An ion drifting through a gas moves at a velocity proportional to the local electric field. If inertia, diffusion and the ion's own image charge are neglected, a positive ion traces a field line, and the field lines decide which ions a metal particle collects. The example is a pair of touching metal spheres of radius $a$, neutral as a whole, in a uniform field $E$ along their common axis. Charge crosses the contact until both spheres share one potential, leaving $-Q$ on the upstream sphere and $+Q$ on the other.

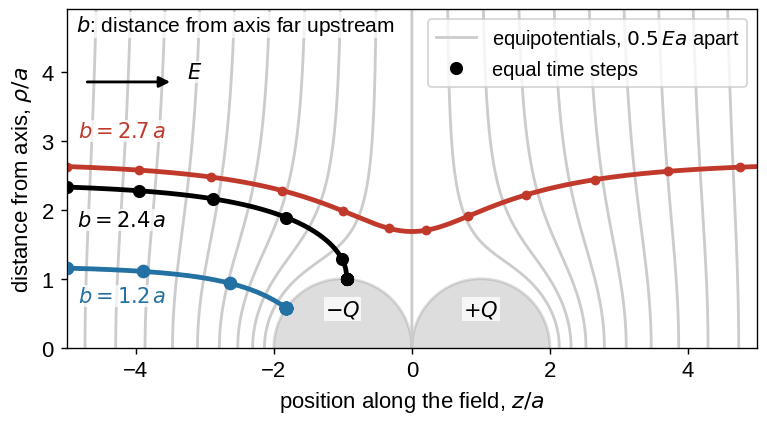

The ion on the black path starts far upstream at a distance $b=2.4\,a$ from the axis, well outside the spheres' geometric shadow of radius $a$. It drifts almost parallel to the axis at first, then bends steeply inward and ends on the negative sphere. An ion only $0.3\,a$ farther out, on the red path, escapes. The limit between capture and escape therefore lies between these two starting distances, and it measures the transferred charge.

Every field line that ends on the negative sphere comes from upstream. If $b_c$ is the limiting distance, Gauss's law (in Gaussian units) gives

$$\pi b_c^2E=4\pi Q,\qquad Q=\frac{b_c^2E}{4}.$$

The black and red paths thus bracket $Q$ between $1.44$ and $1.82\,Ea^2$. The exact electrostatic solution is $Q=(\pi^2/6)Ea^2\approx1.645\,Ea^2$, so $b_c\approx2.57\,a$. The collecting area is about 6.6 times the geometric shadow; for an isolated sphere the factor is 3.

The black ion's landing point also shows how the charge is distributed. It lies almost exactly on the circle that divides the sphere into an outer half and a half facing its partner. Ions starting closer to the axis land on the outer half, which therefore holds a fraction of about $2.4^2/2.57^2\approx0.87$ of the negative charge. The remaining eighth or so sits on the facing half, where ions starting between $2.4\,a$ and $b_c$ arrive.

The red ion passes through the weakened field beside the contact. Its dots mark equal time steps, so their spacing near $z=0$, compared with that at the left edge, gives the local field as a fraction of $E$: about one half. Closer to the contact the field is weaker still. The flux passing inside the red path at $z=0$ is $\pi(2.7^2-2.57^2)a^2E\approx0.7\,\pi a^2E$. Dividing 0.7 by the square of the path's smallest $\rho/a$ gives the mean field across the enclosed disc, only about a quarter of $E$.

These paths apply to the first ions to arrive. Each captured ion leaves the pair more positive, which repels later ions and shrinks the collecting area.